Appendix: Access resistance of a virtual gate

A.1 Premises and conventions

Electrons trapped on the surface of the ungated access region of a high-electron-mobility transistor (HEMT) repel the two-dimensional electron gas (2DEG) beneath them. The charged patch is called a virtual gate, and the resistance ΔR that it adds in series with the channel is derived here. SI units are used, q > 0 is the elementary charge, and permittivities are absolute. The coordinate x runs along the channel, z is the depth below the barrier surface, and nothing varies across the device width W. The premises are as follows.

P1. A passivation of permittivity ε_p fills z < 0, a barrier of permittivity ε_b fills 0 < z < d, and a buffer of permittivity ε_g fills z > d. The three are linear, isotropic dielectrics, unbounded along x. The metal electrodes fix the Fermi level and supply the current, and they are left out of the electrostatic problem.

P2. In the reference state the 2DEG is a sheet at z = d with uniform density n_s. The polarisation charges, the ionised impurities and the charge in buffer traps are the same before and after surface trapping.

P3. Trapping adds to the plane z = 0 an electron density ν(x), equal to n_t > 0 for |x| < L_v/2 and to zero elsewhere. This charge stays fixed while the resistance is measured.

P4. The 2DEG is degenerate and has a constant density of states g per unit area and energy, so that its density is n = g(E_F − E_0). Here E_F is the Fermi level and E_0 is the subband edge, which moves rigidly with the electrostatic energy of an electron at z = d. The density n(x) is positive at every x.

P5. The sheet conductivity is local and equals qμn(x), with a mobility μ that depends on neither n nor n_t. The voltage is calculated to first order in the current.

P6. The on-resistance of the reference state is R_0. Trapping leaves the contributions of the contacts and of the gated channel unchanged.

A.2 Response of the 2DEG to the trapped charge

Let φ(x, z) be the change of electrostatic potential caused by trapping, and let δn(x) = n(x) − n_s. By P5 both are needed at zero current, where E_F is uniform and fixed. Poisson's equation is linear, so the fixed charges of P2 cancel when the reference state is subtracted. The remaining sources are the sheet charges −qν at z = 0 and −qδn at z = d.

Fourier transforms are defined by F_k = ∫ F(x) exp(−ikx) dx; integrals over x cover the whole axis unless limits are stated. Write κ = |k|, c = cosh κd and s = sinh κd, and let φ_0 and φ_d be the values of φ_k at z = 0 and z = d. The subband edge shifts by −qφ, so P4 gives

δn_k = q g φ_d.   (1)

Between the sheets, Laplace's equation reads d²φ_k/dz² = κ²φ_k. For k ≠ 0 the continuous solution that decays far from the sheets is

φ_k = φ_0 exp(κz) for z < 0,
φ_k = [φ_0 sinh κ(d − z) + φ_d sinh κz]/s for 0 < z < d,
φ_k = φ_d exp[−κ(z − d)] for z > d.   (2)

By Gauss's law the displacement −ε dφ_k/dz jumps across each sheet by the charge of that sheet. Differentiating (2) at z = 0 and at z = d gives

ε_p κ φ_0 + ε_b κ (c φ_0 − φ_d)/s = −q ν_k,   (3)

ε_g κ φ_d + ε_b κ (c φ_d − φ_0)/s = −q δn_k.   (4)

Insert (1) in (4) and solve for the surface potential:

φ_0 = φ_d [c + s(ε_g κ + q²g)/(ε_b κ)].   (5)

Substituting (5) in (3) and using c² − 1 = s² leaves one equation for φ_d,

φ_d [(c + ε_p s/ε_b)(q²g + ε_g κ) + κ(ε_b s + ε_p c)] = −q ν_k.

With (1) this becomes

δn_k = −G(κ) ν_k,
1/G = (c + ε_p s/ε_b)[1 + ε_g κ/(q²g)] + κ(ε_b s + ε_p c)/(q²g).   (6)

The expression for 1/G is built from sums and products of non-negative, non-decreasing functions of κ. It equals 1 at κ = 0 and grows without bound. Hence G falls monotonically from G(0) = 1 to zero.

The strip of P3 has the transform ν_k = 2n_t sin(kL_v/2)/k. Inverting (6), whose right-hand side is even in k, gives

n(x) = n_s − n_t f(x),
f(x) = (2/π) ∫₀^∞ G(k) sin(kL_v/2) cos(kx) dk/k.   (7)

The function f is the depletion profile per unit trapped density.

A.3 One-for-one depletion

The integral of a function over x is its transform at k = 0. Since G(0) = 1,

∫ f(x) dx = L_v.   (8)

The channel therefore loses as many electrons as the surface has trapped, whatever the values of d, g and the three permittivities.

The balance becomes local when the strip is long. With u = kL_v/2 and ξ = 2x/L_v, the profile is

f = (2/π) ∫₀^∞ G(2u/L_v) sin u cos(ξu) du/u.

The integral converges without the factor G, and G is bounded and monotonic. By Abel's test the convergence is then uniform in L_v, so the limit L_v → ∞ at fixed ξ may be taken under the integral sign. There G tends to 1, and what remains is Dirichlet's discontinuous integral, equal to 1 for |ξ| < 1 and to 0 for |ξ| > 1. In this long-strip limit

n = n_s − n_t for |x| < L_v/2,   n = n_s for |x| > L_v/2,   (9)

and P4 requires n_t < n_s.

The surface potential under a long strip follows from the limit κ → 0 of (5), in which s/κ tends to d and φ_0/φ_d tends to 1 + q²gd/ε_b. By (1) and (9) the potential change in the channel is −n_t/(qg). The potential change at the surface is thus

V_v = −q n_t/C,   1/C = d/ε_b + 1/(q²g),   (10)

and the density under the strip can be written n = n_s + CV_v/q. Equations (1) and (4) hold equally when a metal plane sets the surface potential. The trapped charge therefore acts on the channel as a metal gate of capacitance C per unit area would if its potential were shifted by V_v. The shift that empties the channel is V_P = −qn_s/C, and the trapped fraction is

η = n_t/n_s = V_v/V_P.

A.4 The added resistance

When a current flows, write the local Fermi level as E_F(x) = −qV(x) plus a constant. The gradient of V drives drift and diffusion together, and differences of V are the voltages measured between contacts. By P5 the current in the +x direction is

I = −q μ W n(x) dV/dx.

In a steady state I is independent of x. A change of n that is proportional to I alters the voltage at second order in I, so n(x) keeps its zero-current form (7). Integration between two points x₁ < x₂ gives the resistance of that stretch:

[V(x₁) − V(x₂)]/I = [1/(qμW)] ∫ dx/n(x), taken from x₁ to x₂.

Subtract the same expression for the reference state and extend the integral over the whole axis, as P1 allows. Since 1/n − 1/n_s = ηf/[n_s(1 − ηf)],

ΔR = (R_v/L_v) ∫ ηf/(1 − ηf) dx,   R_v = L_v/(q μ W n_s).   (11)

Here R_v is the resistance of the length L_v before trapping. For the long-strip profile (9) the integrand equals η/(1 − η) over a length L_v and vanishes elsewhere. Denoting this value of ΔR by ΔR_∞, we obtain the virtual-gate access resistance

ΔR_∞ = R_v η/(1 − η) = L_v n_t/[q μ W n_s (n_s − n_t)].   (12)

It holds under P1 to P6, in the long-strip limit, for n_t < n_s. Three consequences follow.

First, to first order in η, (12) reduces to R_v η = N_t/(qμW²n_s²), where N_t = n_t L_v W is the number of trapped electrons. Expanding (11) and using (8) gives the same term for a strip of any length. At this order the resistance depends on n_t and L_v through their product.

Second, (12) increases monotonically with n_t and has a simple pole at n_t = n_s, where the density (9) under the strip vanishes. Each positive value of ΔR_∞ therefore corresponds to one trapped density, n_t = n_s ΔR_∞/(ΔR_∞ + R_v).

Third, by P6 the dynamic on-resistance, and the current at a fixed small drain voltage relative to its reference value I_0, are

R_dyn = R_0 + ΔR,   I/I_0 = R_0/(R_0 + ΔR).   (13)

The second relation expresses the current collapse in the linear regime.

A.5 Bounds for a strip of finite length

The difference between (11) and (12) can be bounded in closed form for the homogeneous model, defined by two further premises: the three permittivities have a common value ε, and g → ∞. Equation (6) then gives G = 1/(c + s) = exp(−κd), and (10) gives C = ε/d. In (7), write the product of sine and cosine as half the sum of sin k(L_v/2 + x) and sin k(L_v/2 − x), and use

∫₀^∞ exp(−kd) sin(ka) dk/k = arctan(a/d).   (14)

The profile becomes

f(x) = (1/π){arctan[(L_v/2 + x)/d] + arctan[(L_v/2 − x)/d]}.   (15)

It is positive, because the arctangent is odd and increasing and the two arguments have a positive sum. It is even in x, and its derivative is negative for x > 0. Its maximum is therefore

f_0 = f(0) = (2/π) arctan b < 1,   b = L_v/(2d).   (16)

By (8), f/L_v is a positive weight with unit integral. Denoting averages with this weight by angle brackets, (11) reads

ΔR = R_v η ⟨1/(1 − ηf)⟩.

For ηf_0 < 1 the function 1/(1 − ηf) is increasing and convex in f. Replacing f by f_0 therefore bounds the average from above, and Jensen's inequality bounds it from below by the value at the mean f_m = ⟨f⟩.

Parseval's theorem gives this mean as

f_m = (1/L_v) ∫ f² dx = 4J(L_v/2)/(πL_v),
J(a) = ∫₀^∞ exp(−2kd) sin²(ka) dk/k².

Differentiating under the integral sign and applying (14) gives dJ/da = arctan(a/d). Since J(0) = 0, it follows that J = a arctan(a/d) − (d/2) ln(1 + a²/d²), and hence

f_m = (2/π)[arctan b − ln(1 + b²)/(2b)].   (17)

The two bounds are

R_v η/(1 − ηf_m) ≤ ΔR ≤ R_v η/(1 − ηf_0).   (18)

Both f_0 and f_m tend to 1 as b → ∞, so at fixed η < 1 the bounds close on (12). Because f_0 < 1, the upper bound lies below (12) at every finite b. Dividing (18) by (12) gives

0 < 1 − ΔR/ΔR_∞ ≤ η(1 − f_m)/(1 − ηf_m).   (19)

For large b, (17) yields 1 − f_m ≈ 2(1 + ln b)/(πb). A sufficient condition for using (12) in the homogeneous model is thus

2η(1 + ln b)/(πb) ≪ 1 − η.

At n_t = n_s a finite strip retains the density n_s(1 − f_0) at its centre, and (18) limits ΔR to R_v/(1 − f_0). The centre empties at the larger density n_t = n_s/f_0. There 1 − ηf vanishes as x² near x = 0, so the integral (11) diverges as this density is approached. The divergence moves to n_t = n_s as b → ∞, in agreement with the pole of (12).

A.6 Numerical illustration

Consider an InAlN/GaN HEMT with n_s = 2 × 10¹³ cm⁻², described by the homogeneous model. The assumed parameters are a barrier thickness d = 10 nm, a mobility μ = 1200 cm²/(V s), a width W = 0.1 mm, a strip length L_v = 1000 nm and a reference on-resistance R_0 = 15 Ω. The common permittivity is assumed to be 10.4 times that of vacuum, the compiled static value for GaN along its hexagonal axis (Ioffe Institute). The results below are those of this model.

The reference sheet resistance is 1/(qμn_s) = 260 Ω per square, so that R_v = 2.60 Ω. The potential shift that empties the channel under a long strip is V_P = −3.48 V. The geometry gives b = 50, f_0 = 0.9873 and f_m = 0.9375.

A trapped density n_t = 1.2 × 10¹³ cm⁻² corresponds to η = 0.60 and to a virtual-gate voltage V_v = −2.09 V. Equation (12) gives ΔR_∞ = 3.90 Ω. With this value, (13) gives R_dyn = 18.9 Ω and I/I_0 = 0.794. Numerical integration of (11) with the profile (15) gives ΔR = 3.66 Ω. This is 6.1 % below the long-strip value, within the limit of 8.6 % set by (19).

The table extends the comparison to other trapped densities. All resistances are in ohms.

n_t (cm⁻²) | η | lower bound (18) | integral (11) | upper bound (18) | long strip (12)
4 × 10¹² | 0.20 | 0.640 | 0.641 | 0.648 | 0.650
1.2 × 10¹³ | 0.60 | 3.57 | 3.66 | 3.83 | 3.90
1.6 × 10¹³ | 0.80 | 8.32 | 9.12 | 9.90 | 10.4
1.8 × 10¹³ | 0.90 | 15.0 | 18.5 | 21.0 | 23.4

The relative shortfall 1 − ΔR/ΔR_∞ grows from 1.4 % in the first row to 21 % in the last. At n_t = n_s, where (12) diverges, the finite strip adds 134 Ω and reduces the current to 10 % of its reference value. Its resistance diverges at n_t = n_s/f_0 = 2.026 × 10¹³ cm⁻².

The curves of added resistance against n_t nearly coincide at low trapped density and fan out as n_t approaches n_s, where the long-strip result (12) rises ever further above the integral (11) and its two bounds (18). They are drawn for n_s = 2 × 10¹³ cm⁻², b = 50 and R_v = 2.60 Ω. The horizontal line marks ΔR = R_0 = 15 Ω, at which (13) halves the current; the finite strip reaches it at a larger trapped density than (12) predicts.

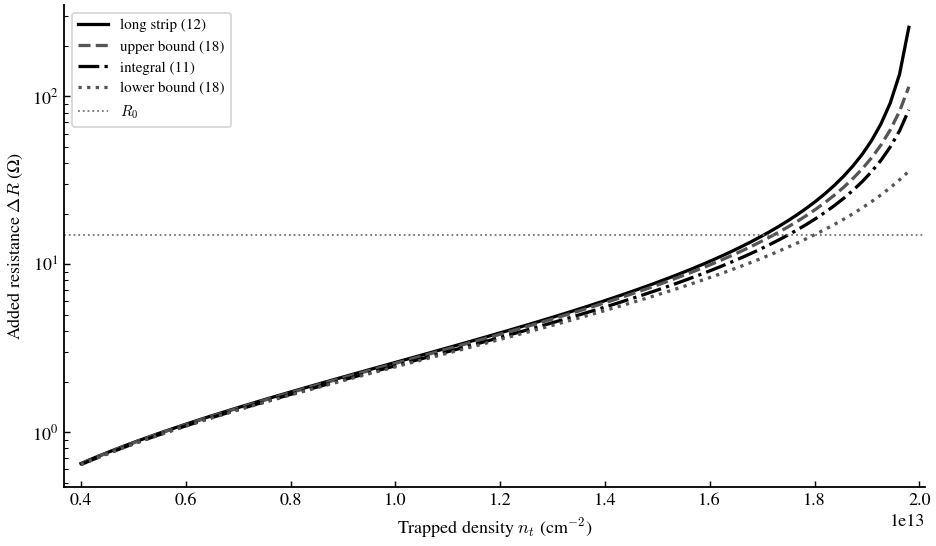

